Student: If a metal M already forms MX, why should M₂X get a whole range of stability?

Lecturer: Compare free energies. Take three pure, stoichiometric bulk solids at temperature T and standard pressure p₀, in equilibrium with a gas that fixes the activity a of X. The reference state is graphite for carbon and ½N₂ at p₀ for nitrogen. Let G₁ be the molar Gibbs energy of formation of MX, and ΔG = ΔH − TΔS that of the reaction M + MX = M₂X, with ΔH and ΔS constant and positive. With R the gas constant, the grand potentials per mole of metal are

ω(M) = 0,
ω(M₂X) = (G₁ + ΔG − RT ln a)/2,
ω(MX) = G₁ − RT ln a.

The lowest is stable. M₂X lies below M for a > a₋ and below MX for a < a₊, where

ln a₋ = (G₁ + ΔG)/(RT), ln a₊ = (G₁ − ΔG)/(RT).

Student: Nothing there guarantees a₋ < a₊.

Lecturer: That requires ΔG < 0, or T > T* = ΔH/ΔS. The window then has the width

w = ln(a₊/a₋) = 2ΔS(T − T*)/(RT).

The factor 2 arises because each edge lies −ΔG/(RT) from the centre, ln a₀ = G₁/(RT). Below T* no activity meets both conditions, and M passes directly into MX at a₀.

Student: So I must vary ΔH, ΔS and T separately?

Lecturer: No. Together with R they make four quantities with two independent dimensions, molar energy and temperature. That leaves two groups, s = ΔS/R and θ = T/T*:

w = 2s(1 − 1/θ).

For small ε = θ − 1 the window opens linearly, w = 2s(ε − ε² + …). For large θ it approaches the plateau 2s, with correction −2s/θ. The asymptotes 2sε and 2s cross at T = 2T*, where w = s.

Student: That is a logarithmic width. What about the activity itself?

Lecturer: The relative width is (a₊ − a₋)/a₀ = 2 sinh(w/2). This is w + w³/24 + … for small w, and exp(w/2) with correction −exp(−w/2) for large w. Put the crossover at w = 1. For s ≤ 1/2 it is never reached; otherwise it lies at ε = 1/(2s − 1), which tends to 1/(2s) for large s.

Student: I distrust that plateau. It rests on constant ΔS.

Lecturer: Then allow a constant reaction heat capacity ΔCₚ = kR, with ΔH and ΔS now denoting the values at T*. The enthalpy gains ΔCₚ(T − T*) and the entropy ΔCₚ ln θ, so

w = 2s(1 − 1/θ) + 2k(ln θ − 1 + 1/θ) = 2sε − (2s − k)ε² + …

The opening slope survives, but the plateau does not. The term in k divided by the term in s is (k/s)f, where

f = θ ln θ/(θ − 1) − 1

rises from ε/2 − ε²/6 near threshold toward ln θ − 1 at large θ. The terms match in size at ε ≈ 2s/|k| for |k| ≫ s, and at ln θ ≈ 1 + s/|k| for |k| ≪ s. For negative k the window closes again there.

Student: And carbon cannot exceed unit activity if graphite precipitates.

Lecturer: Correct, so the width formula needs a₊ ≤ 1. Return to k = 0 and write G₁ = H₁ − TS₁, with constant H₁ < 0 and S₁ < ΔS, and with G₁ negative at T*. The upper edge reaches saturation at

Tₛ = (ΔH − H₁)/(ΔS − S₁).

Above Tₛ graphite replaces MX as the bounding phase, and the accessible width is −ln a₋ while that is positive.

Student: Give me numbers for W₂C between W and WC at 1600 K.

Lecturer: Model a tungsten contact layer in a carburizing gas by these bulk phases. Assume ΔH = 15 kJ/mol, ΔS = 10 J/(mol K), H₁ = −40 kJ/mol and S₁ = −10 J/(mol K); the results belong to this model. Then T* = 1500 K, s = 1.20 and ε = 0.0667. The window runs from a₋ = 0.153 to a₊ = 0.177, with w = 0.150. The linear law gives 0.160, too high by the fraction ε. An assumed ΔCₚ = 2 J/(mol K) would raise w by 0.65 percent.

With k = 0, w reaches 1 at 2567 K. Saturation follows at 2750 K, before the crossover at 2T* = 3000 K. Since H₁ + ΔH < 0, the accessible width then falls with temperature, so it peaks at 1.09, short of the plateau 2.41.

The width w is plotted against temperature from T* upward, for k = 0 and the assumed ΔH, ΔS, H₁ and S₁. It opens along the linear law 2sε, then bends below it, and has only half the plateau value where that line crosses 2s at 2T*. The accessible width follows w up to Tₛ = 2750 K, where graphite takes over as the bounding phase, and falls beyond that kink.

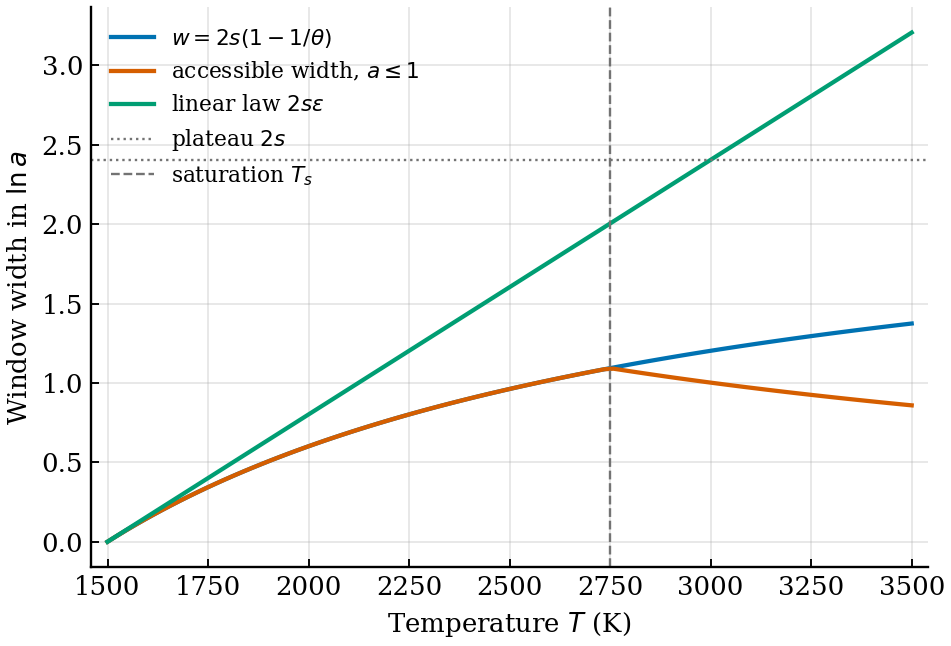

Student: So near threshold, couldn't a small disturbance erase the window?

Lecturer: At 1600 K, adding ΔS(T − T*) = 1 kJ/mol to ΔG closes it. For incompressible solids with reaction volume ΔV > 0, an excess hydrostatic pressure P adds PΔV. This multiplies w by 1 − P/P*, with closure at P* = ΔS(T − T*)/ΔV.

For a volume scale take the compiled lattice constants of hexagonal WC at 300 K (Wikipedia), aₕ = 2.906 Å and cₕ = 2.837 Å. Assuming one formula unit per cell of volume (√3/2)aₕ²cₕ gives 12.5 cm³/mol. With ΔV assumed to be 2 percent of that, P* = 4.0 GPa.

Student: Does the same width hold for a subnitride?

Lecturer: In ln a, yes. For ideal nitrogen at partial pressure p, ln a = ½ ln(p/p₀), and a = 1 means p = p₀ rather than saturation. With the solids' Gibbs energies taken as independent of pressure, the width in ln p is 2w = 4ΔS(T − T*)/(RT). A model nitride with the same s and θ therefore has upper and lower nitrogen pressures in the ratio exp(2w) = 1.35.